EROSION WITH A TIP OTHER THAN THE ONE THAT MADE THE IMAGE

Statement

A rigid tip scans a surface in contact. Lateral positions are points of the plane, heights count upward, and the image records the height of the tip apex. Let S(u) be the surface height at u. Let T(v) be the height of the tip surface above its apex at lateral offset v, so T(0) = 0 and T(v) ≥ 0. With the apex above x, the offset of a surface point u is v = u − x. The image is the dilation

(1) I(x) = max over u of [S(u) − T(u − x)],

and erosion of the image by the same tip gives

(2) E(u) = min over x of [I(x) + T(u − x)].

Then S ≤ E ≤ I everywhere, and E = S at every point that the tip touched. E is also the highest surface that has the image I. It is therefore the least function that bounds from above all surfaces compatible with the image.

The assumption examined here is that the tip in (2) is the tip in (1). Let the erosion use a working shape W instead, with W(0) = 0 and W ≥ 0:

(3) E_W(u) = min over x of [I(x) + W(u − x)].

Write W = T + ετ with ε ≥ 0, and let M(u) be the set of apex positions x at which the minimum in (2) is reached. The first correction is

(4) E_W(u) = E(u) + ε · min over x in M(u) of τ(u − x) + o(ε) as ε → 0.

At a touched point, M(u) is the set of apex positions from which the tip touched u. For a shape error of any size, each such position gives

(5) E_W(u) ≤ S(u) + W(u − x) − T(u − x).

If W ≥ T at all offsets, E_W is still an upper bound on S. If W lies below T at the offset of one contact, E_W lies below the true surface at that contact, and the bound is lost there.

Premises. S is bounded and upper semicontinuous. T and W are continuous and grow without limit as |v| → ∞. In (4), τ is continuous with τ(0) = 0 and |τ| ≤ C(1 + T) for some constant C. The image is free of noise and known at all x. Under these premises the maxima and minima above are attained.

Size on a porous anodic alumina film

The model is a porous anodic alumina film on a silicon wafer, intended as an etch mask. Its top is a flat terrace at height 0, pierced by circular pores with vertical walls in a hexagonal array. All dimensions are assumed: pore radius a = 30 nm, centre spacing D = 100 nm, pore depth d = 500 nm. The tip is a paraboloid, T(v) = |v|²/(2R), with assumed apex radius R = 10 nm. The working tip is W(v) = |v|²/(2R_W). Two assumed values of R_W are compared, one too blunt (12 nm) and one too sharp (8 nm).

The length that sets the scale is the depth to which the apex sinks at a pore centre,

(6) h = a²/(2R) = 45 nm.

It is smaller than d, so the tip hangs on the rim and does not reach the bottom.

Working tip too blunt, R_W > R:
- The reconstruction at the rim lies below the true surface by h(1 − R/R_W) = 7.50 nm. This is the largest violation of the bound.
- The reconstructed pore radius is a√(R_W/R) = 32.9 nm instead of 30 nm.
- The open area fraction of the mask is multiplied by R_W/R. It becomes 0.392 instead of 0.326.

Working tip too sharp, R_W < R:
- The bound holds, and the pore radius and open area fraction are correct.
- Inside the pore the bound is higher than it need be, by at most h(R − R_W)/(2R − R_W) = 7.50 nm.

The two errors in radius are equal and opposite, and the largest height errors are then equal in size. Their consequences differ: one removes the bound, the other loosens it.

The blunt tip's reconstruction is still below the terrace at the true pore wall and reaches height 0 only beyond it, while the sharp tip's lies above the correct one inside the pore and joins it at the wall. The curves show the reconstructed height against distance from the pore centre for a = 30 nm and R = 10 nm, with R_W = 12 nm (too blunt), 10 nm (correct) and 8 nm (too sharp).

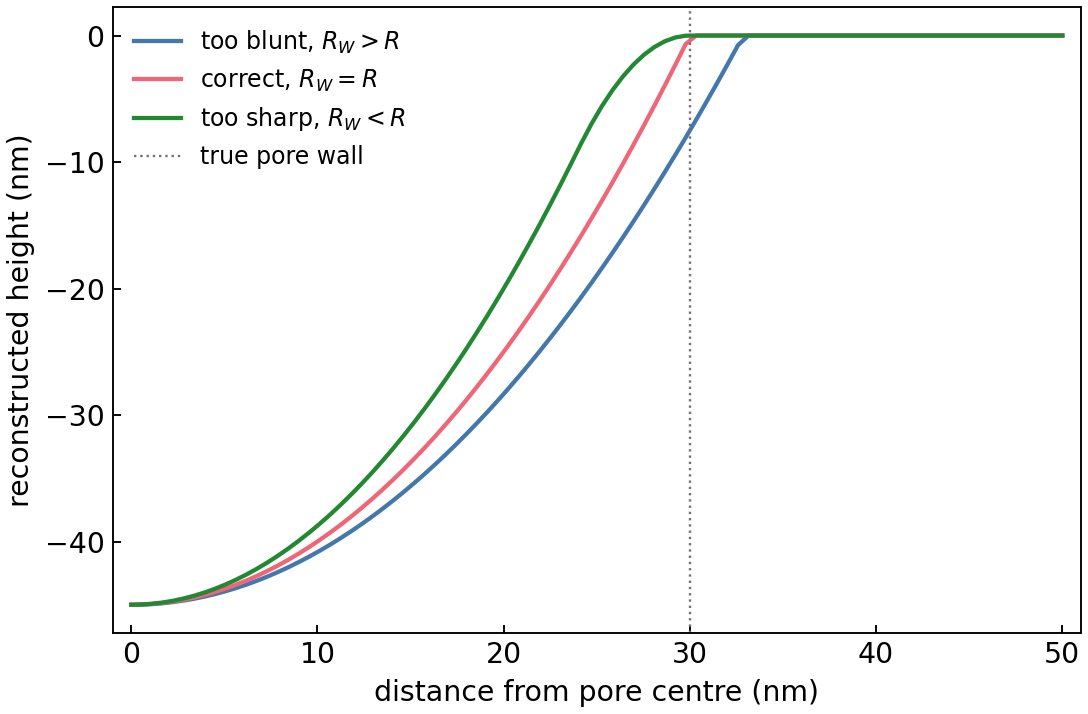

Proof of the bound, and where the assumption enters

From (1), every pair x, u satisfies

(7) I(x) ≥ S(u) − T(u − x).

Add W(u − x) to both sides:

(8) I(x) + W(u − x) ≥ S(u) + [W(u − x) − T(u − x)].

With W = T the bracket vanishes for every pair, and the minimum over x gives E ≥ S. This is the step at which the identity of the two tips is used. If W ≥ T, the bracket is nowhere negative and E_W ≥ S still follows.

The other inequality does not need the assumption. Setting x = u in (3) gives E_W(u) ≤ I(u), because W(0) = 0.

Suppose the tip touched u while its apex was above x. Then (7) is an equality for that pair, I(x) = S(u) − T(u − x). Inserting this x into (3) gives (5). With W = T, (5) reads E(u) ≤ S(u), and together with E ≥ S it gives E(u) = S(u). The touching positions are then exactly those at which the minimum in (2) is reached, which identifies M(u) at a touched point.

For the statement about the highest surface, note that (2) gives E(u) − T(u − x) ≤ I(x) for all pairs, so the image of E is nowhere above I. Since E ≥ S, the image of E is nowhere below I either. Hence E has the image I. Any other surface with the image I obeys (7) in place of S, and so lies nowhere above E.

Proof of the first correction

Fix u and write G(x) = I(x) + T(u − x), whose minimum is E(u). I is lower semicontinuous, being a supremum of functions continuous in x, and so is G.

Upper estimate. For any x in M(u), formula (3) gives E_W(u) ≤ G(x) + ετ(u − x) = E(u) + ετ(u − x). The best choice of x in M(u) gives

E_W(u) ≤ E(u) + ε · min over M(u) of τ(u − x).

Lower estimate. Let x_ε be a position at which the minimum in (3) is reached. For ε ≤ 1/(2C) the growth condition on τ gives T + ετ ≥ T/2 − 1/2, so all x_ε stay in a bounded region. Since G(x_ε) ≥ E(u),

E_W(u) = G(x_ε) + ετ(u − x_ε) ≥ E(u) + ετ(u − x_ε).

Comparing the two estimates shows that G(x_ε) → E(u) as ε → 0. By lower semicontinuity, every limit point of x_ε belongs to M(u). The lower limit of τ(u − x_ε) is therefore at least the minimum of τ(u − x) over M(u). Both estimates agree to first order, which proves (4).

Where a point was touched from several apex positions, a working tip that is too low at any one of those offsets pulls the reconstruction down. A working tip that is too high raises it at first order if it is too high at all of them.

Proof of the pore results

Image. Let the apex be at distance r < a from a pore centre. The nearest terrace point is on the rim, at distance a − r. Hence

(9) I = −(a − r)²/(2R) in the pore, and I = 0 on the terrace.

The bottom would require I = −d, which is lower than −h and so does not determine the maximum in (1).

Erosion. Let u be at distance ρ from the pore centre. For an apex position at distance r from that centre, the smallest lateral offset is |ρ − r|, reached when both lie on the same ray. The function to be minimised over 0 ≤ r ≤ a is

(10) f(r) = −(a − r)²/(2R) + (ρ − r)²/(2R_W).

Correct tip, R_W = R. The terms in r² cancel:

f(r) = (ρ² − a²)/(2R) + r(a − ρ)/R.

For ρ < a the minimum is at r = 0, so E = (ρ² − a²)/(2R). This is the tip surface itself at its lowest position, and M(u) contains the pore centre alone. For ρ = a, f is zero for every r, and M(u) is the whole segment from the pore centre to the rim point. The rim point was touched at all offsets from 0 to a.

First correction. Since W = (R/R_W)T, a blunt working tip has ε = 1 − R/R_W and τ = −T. At the rim the minimum of τ over M(u) is −h, taken at the pore centre, and (4) gives a shift of −εh. Here ε = 0.167. A sharp working tip has ε = R/R_W − 1 and τ = +T. At the rim the minimum of τ is 0, taken at zero offset, and the first correction vanishes. At a fixed ρ < a the shifts are −ερ²/(2R) and +ερ²/(2R) respectively.

Blunt tip at finite error. For R_W > R, f is concave in r, so its minimum is at an end of the interval. At r = a, f = (ρ − a)²/(2R_W) ≥ 0. At r = 0,

(11) f(0) = ρ²/(2R_W) − a²/(2R),

which is negative for ρ < a√(R_W/R). Apex positions on the terrace contribute no negative value, and x = u contributes 0 when u is on the terrace. The reconstruction is therefore (11) out to the radius a√(R_W/R), and 0 outside these enlarged discs. Discs of neighbouring pores do not overlap, because 32.9 nm is less than D/2, so each pore can be treated alone. At ρ = a, (11) equals −h(1 − R/R_W). The first correction at the rim is thus the full correction in this geometry. Inside the pore the difference E − E_W grows as ρ². Outside, S − E_W decreases with ρ, so the violation is largest at the rim.

A hexagonal cell of area (√3/2)D² holds one pore. The open area fraction is 2πa²/(√3D²), and replacing a by a√(R_W/R) multiplies it by R_W/R.

Sharp tip at finite error. For R_W < R, W ≥ T, so E_W ≥ S. On the terrace S = I = 0, and hence E_W = 0. Inside the pore f is convex. Its stationary point is r = (ρR − aR_W)/(R − R_W), which is inside the interval when ρ ≥ aR_W/R. Insertion into (10) gives

(12) E_W = −(a − ρ)²/(2(R − R_W)) for aR_W/R ≤ ρ ≤ a,

while (11) applies for smaller ρ. Apex positions in another pore do not compete: if such a position is at distance t from its own rim, its offset from u exceeds t, and its contribution is positive. The difference between (12) and E is stationary at ρ = aR/(2R − R_W), where it equals h(R − R_W)/(2R − R_W). For smaller ρ, under (11), the difference increases with ρ, so this is the largest excess.

A check on the working tip

Dilate the reconstruction again with the working tip:

I_W(x) = max over u of [E_W(u) − W(u − x)].

By (3), I_W ≤ I.

For the blunt tip, put b = a√(R_W/R). With the apex at distance r from the pore centre, inserting (11) leaves an expression that increases linearly with ρ up to b. The result is I_W = −(b − r)²/(2R_W), and the mismatch in the pore is

(13) I − I_W = (b − r)²/(2R_W) − (a − r)²/(2R).

This is concave in r, with its maximum at r = a√R_W/(√R + √R_W). The maximum value is

(14) h(√R_W − √R)/(√R_W + √R) = 2.05 nm.

For a < r < b the terrace part of the mismatch is (b − r)²/(2R_W), which decreases with r and does not exceed the value of (13) at r = a.

For the sharp tip the mismatch is zero. On the terrace, u = x gives I_W = 0. In the pore, choose u on the same ray at ρ = r + (a − r)R_W/R, which lies in the range of (12). Then

E_W(u) − W(u − x) = −(a − r)²(R − R_W)/(2R²) − (a − r)²R_W/(2R²) = −(a − r)²/(2R) = I(x).

Since I_W ≤ I, the two images agree. On this surface the check reveals a blunt working tip and leaves a sharp one undetected. The undetected error is the one that preserves the bound.

Tolerance on the apex radius

Suppose the reconstruction may fall below the rim by at most t. The condition h(1 − R/R_W) ≤ t, with t < h, gives

(15) R_W ≤ R/(1 − t/h).

For t = 1 nm the largest permitted working radius is 10.2 nm, for a true radius of 10 nm. Since h = a²/(2R), doubling the pore radius at fixed R and fixed R_W makes the fall at the rim four times as large, provided the pores remain separate and deeper than h.